# Copper by Kröner's method: shear modulus, bounds and diffraction constants

## Problem

A texture-free copper wiring layer carries an equibiaxial in-plane stress $\sigma$, with no stress along its normal. I model its grains as spheres, each embedded in an infinite medium that has the elastic constants of the polycrystal.

Single-crystal data (room temperature, compiled values, Blaschke): $c_{11}$ = 168.3 GPa, $c_{12}$ = 121.2 GPa, $c_{44}$ = 75.7 GPa.

Made-up reading for the 111 reflection: the lattice strain rises linearly with $\sin^2\psi$, with slope $m$ = 0.0015. Here $\psi$ is the angle between the scattering vector and the layer normal.

I want:

1. the self-consistent shear modulus $G$, compared with the Hill mean and the Hashin-Shtrikman bounds;
2. the diffraction constants $S_1$ and $\tfrac12S_2$;
3. the stress $\sigma$.

My convention for the lattice strain along the unit scattering vector $\mathbf h$ is

$$\varepsilon_h=S_1\,\mathrm{tr}\,\Sigma+\tfrac12S_2\,\mathbf h\cdot\Sigma\cdot\mathbf h ,$$

with $\Sigma$ the macroscopic stress, tension positive.

## Solution

### 1. One sphere in a medium

A cubic crystal has the bulk modulus $\kappa=(c_{11}+2c_{12})/3$ and two shear moduli: $\eta=(c_{11}-c_{12})/2$ for the two traceless diagonal strains in the cube axes, and $\mu=c_{44}$ for the three off-diagonal strains. For copper $\kappa$ = 137 GPa, $\eta$ = 23.6 GPa and $\mu$ = 75.7 GPa.

Under uniform hydrostatic strain every grain carries the same hydrostatic stress, so the polycrystal has this same $\kappa$. Only the shear response remains to be found.

Let the medium have moduli $\kappa,G_0$ and far strain $E$. The sphere acts as a polarization $\tau=(C-C_0):\varepsilon$, which is uniform by Eshelby's theorem. I solve equilibrium in Fourier space and evaluate the strain at the centre. The transform of a sphere depends on $|\mathbf k|$ alone, so an average over directions $\mathbf n$ is left. For a traceless tensor $t$ with $t:t=1$ it gives

$$p=\left\langle\frac{|t\mathbf n|^2}{G_0}-(\mathbf n\cdot t\mathbf n)^2\left(\frac1{G_0}-\frac{3}{3\kappa+4G_0}\right)\right\rangle .$$

The two averages are $\langle|t\mathbf n|^2\rangle=1/3$ and $\langle(\mathbf n\cdot t\mathbf n)^2\rangle=2/15$, hence

$$p=\frac{3(\kappa+2G_0)}{5G_0(3\kappa+4G_0)} .$$

For a shear mode of modulus $\mu_i$ (either $\eta$ or $\mu$), $e_i=E_i-2p(\mu_i-G_0)e_i$. With $\zeta=1/(2p)-G_0$ this becomes

$$e_i=\frac{G_0+\zeta}{\mu_i+\zeta}E_i,\qquad \zeta(G_0)=\frac{G_0(9\kappa+8G_0)}{6(\kappa+2G_0)} .$$

### 2. The cubic equation

Averaging over all orientations weights the modes $\eta$ and $\mu$ by 2/5 and 3/5. Mean stress divided by twice the mean strain gives the modulus

$$g(\zeta)=\left[\frac{2/5}{\eta+\zeta}+\frac{3/5}{\mu+\zeta}\right]^{-1}-\zeta .$$

Self-consistency sets $G_0=G=g(\zeta(G))$, which is equivalent to

$$\frac{2(\eta-G)}{\eta+\zeta}+\frac{3(\mu-G)}{\mu+\zeta}=0 .$$

I clear the denominators, insert $\zeta(G)$ and divide by $-40$:

$$G^3+\frac{9\kappa+4\eta}{8}G^2-\frac{3\mu(\kappa+4\eta)}{8}G-\frac{3\kappa\eta\mu}{4}=0 .$$

In terms of the stiffnesses, $G^3+aG^2+bG+c=0$ with

$$a=\frac{5c_{11}+4c_{12}}8,\quad b=-\frac{c_{44}(7c_{11}-4c_{12})}8,\quad c=-\frac{c_{44}(c_{11}-c_{12})(c_{11}+2c_{12})}8 .$$

For positive $\kappa,\eta,\mu$ we have $a>0$ and $c<0$. The coefficients then change sign once, whatever the sign of $b$, and Descartes' rule gives one positive root.

For copper $a$ = 166 GPa, $b$ = −6560 GPa² and $c$ = −1.83 × 10⁵ GPa³. The positive root is **$G$ = 48.33 GPa**. It follows that

- $E_Y=9\kappa G/(3\kappa+G)$ = 130 GPa (Young's modulus);
- $\nu=(3\kappa-2G)/(6\kappa+2G)$ = 0.342 (Poisson's ratio).

### 3. Bounds

The same function $g$ supplies the comparison. Uniform stress (Reuss) gives $g(0)=5\eta\mu/(2\mu+3\eta)$, and uniform strain (Voigt) gives $g(\infty)=(2\eta+3\mu)/5$. The Hill value is their arithmetic mean.

For the Hashin-Shtrikman bounds I assume that grain shapes are statistically isotropic and independent of lattice orientation, and that different grains are oriented independently. Their theorem then gives a lower bound when the reference medium is no stiffer than either shear mode, and an upper bound when it is no softer. Since $\eta<\mu$ here, I take $g(\zeta(\eta))$ and $g(\zeta(\mu))$.

| Estimate | Shear modulus (GPa) |
|---|---|
| Reuss | 40.1 |
| Hashin-Shtrikman, lower | 46.1 |
| Hill | 47.5 |
| Kröner | 48.3 |
| Hashin-Shtrikman, upper | 49.6 |
| Voigt | 54.8 |

The place of the Kröner value follows from monotonicity. The self-consistency condition needs terms of opposite sign, so $\eta<G<\mu$. Also $\zeta(G)$ increases with $G$, because its derivative has the sign of $9\kappa^2+16\kappa G+16G^2$, and

$$g'(\zeta)=\frac{6(\mu-\eta)^2}{[2(\mu+\zeta)+3(\eta+\zeta)]^2}>0 .$$

Hence $G$ lies strictly between the two Hashin-Shtrikman bounds. With these data the Hill mean also lies between them, below the Kröner value.

### 4. Diffraction constants

In the self-consistent medium $E_i=\Sigma_i/(2G)$ for each shear mode. A grain therefore responds to the macroscopic stress with the apparent shear moduli

$$\tilde\eta=G\,\frac{\eta+\zeta}{G+\zeta},\qquad \tilde\mu=G\,\frac{\mu+\zeta}{G+\zeta},\qquad \zeta=\zeta(G).$$

They are 36.8 GPa and 61.0 GPa.

A reflection selects the grains with a common $\mathbf h$ and all rotations about it. Seen from the crystal axes, this averages the stress deviator to $\tfrac32(\mathbf h\cdot\Sigma\cdot\mathbf h-\tfrac13\mathrm{tr}\,\Sigma)\,d$, where $d=\mathbf h\mathbf h-\mathbf 1/3$. With

$$\Gamma=\frac{h^2k^2+k^2l^2+l^2h^2}{(h^2+k^2+l^2)^2},$$

the diagonal part of $d$ has squared norm $2/3-2\Gamma$ and the off-diagonal part $2\Gamma$. Projecting the strain on $\mathbf h$ gives

$$\tfrac12S_2=\frac{1-3\Gamma}{2\tilde\eta}+\frac{3\Gamma}{2\tilde\mu},\qquad S_1=\frac1{9\kappa}-\frac13\left(\tfrac12S_2\right).$$

Both are linear in $\Gamma$. The Reuss constants follow by putting $\eta,\mu$ in place of $\tilde\eta,\tilde\mu$.

| Reflection | $\Gamma$ | $S_1$, Kröner (1/GPa) | $\tfrac12S_2$, Kröner (1/GPa) | $\tfrac12S_2$, Reuss (1/GPa) |
|---|---|---|---|---|
| 200 | 0 | −0.00371 | 0.0136 | 0.0212 |
| 311 | 0.157 | −0.00287 | 0.0110 | 0.0143 |
| 220 | 1/4 | −0.00237 | 0.00954 | 0.0103 |
| 111 | 1/3 | −0.00192 | 0.00819 | 0.00661 |

**Slope.** The ratio of the Kröner slope to the Reuss slope, the same for $S_1$ and $\tfrac12S_2$, is

$$q=\frac{(G+\zeta)\eta\mu}{G(\eta+\zeta)(\mu+\zeta)},\qquad 1-q=\frac{\zeta\,[G(\eta+\mu+\zeta)-\eta\mu]}{G(\eta+\zeta)(\mu+\zeta)} .$$

Because $G>\eta$, the bracket exceeds $\eta(\eta+\zeta)>0$, so $q<1$. For copper $q$ = 0.368.

**Crossing with the macroscopic values.** At $\Gamma=1/5$ the weights become 2/5 and 3/5. Self-consistency makes the mean grain strain equal to the macroscopic strain, so $\tfrac12S_2=1/(2G)=(1+\nu)/E_Y$ and $S_1=-\nu/E_Y$.

$\tfrac12S_2$ is plotted against $\Gamma$, from 200 at the left edge to 111 at the right, with the copper stiffnesses fixed at $c_{11}$ = 168.3 GPa, $c_{12}$ = 121.2 GPa and $c_{44}$ = 75.7 GPa. The Kröner line falls less steeply than the Reuss line and meets the macroscopic value $1/(2G)$ at $\Gamma=1/5$. The Reuss constant is the larger of the two at 200 and the smaller at 111.

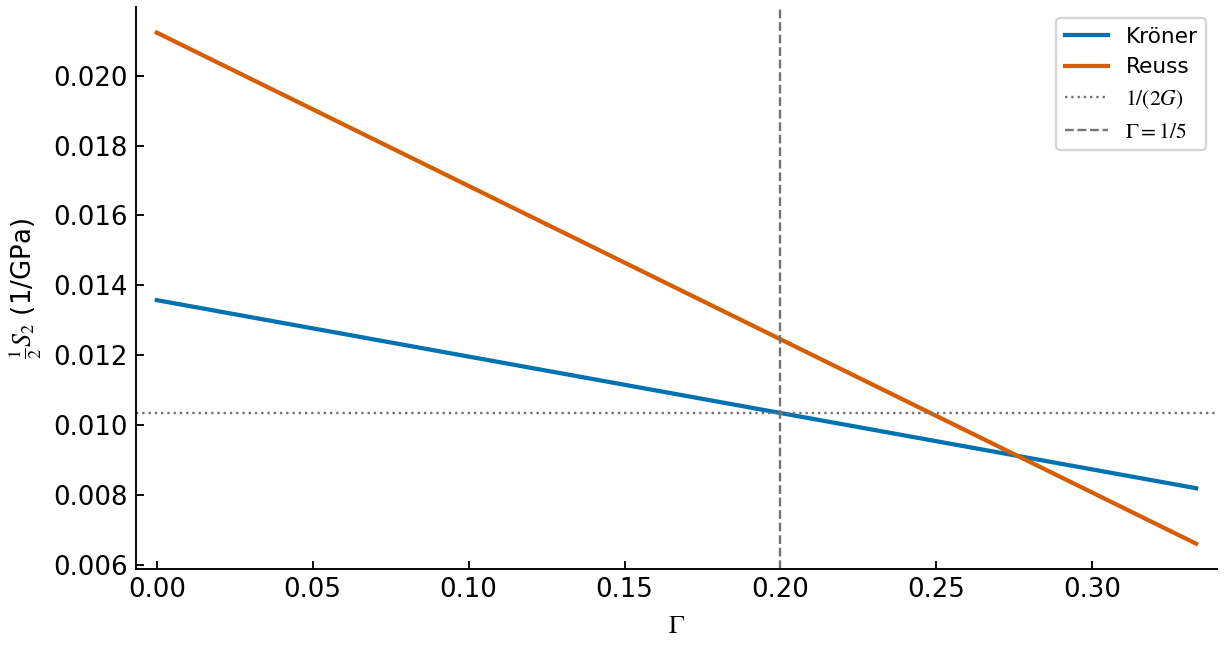

### 5. Stress in the layer

Here $\mathrm{tr}\,\Sigma=2\sigma$ and $\mathbf h\cdot\Sigma\cdot\mathbf h=\sigma\sin^2\psi$, so

$$\varepsilon(\psi)=2S_1\sigma+\tfrac12S_2\,\sigma\sin^2\psi,\qquad \sigma=\frac{m}{\tfrac12S_2} .$$

For 111, $\Gamma=1/3$ leaves $\tfrac12S_2=1/(2\tilde\mu)$, and $\sigma=2\tilde\mu m$:

**$\sigma$ = 2 × 61.0 GPa × 0.0015 = 183 MPa, tensile.**

The same slope read with the Reuss constant $1/(2\mu)$ gives 227 MPa. Read with the Voigt constant $1/(2G_V)$, where $G_V=g(\infty)$, it gives 165 MPa. The Kröner stress lies between them.

The strain-free direction for 111 satisfies $\sin^2\psi_0=-2S_1/(\tfrac12S_2)$ = 0.469, independent of $\sigma$.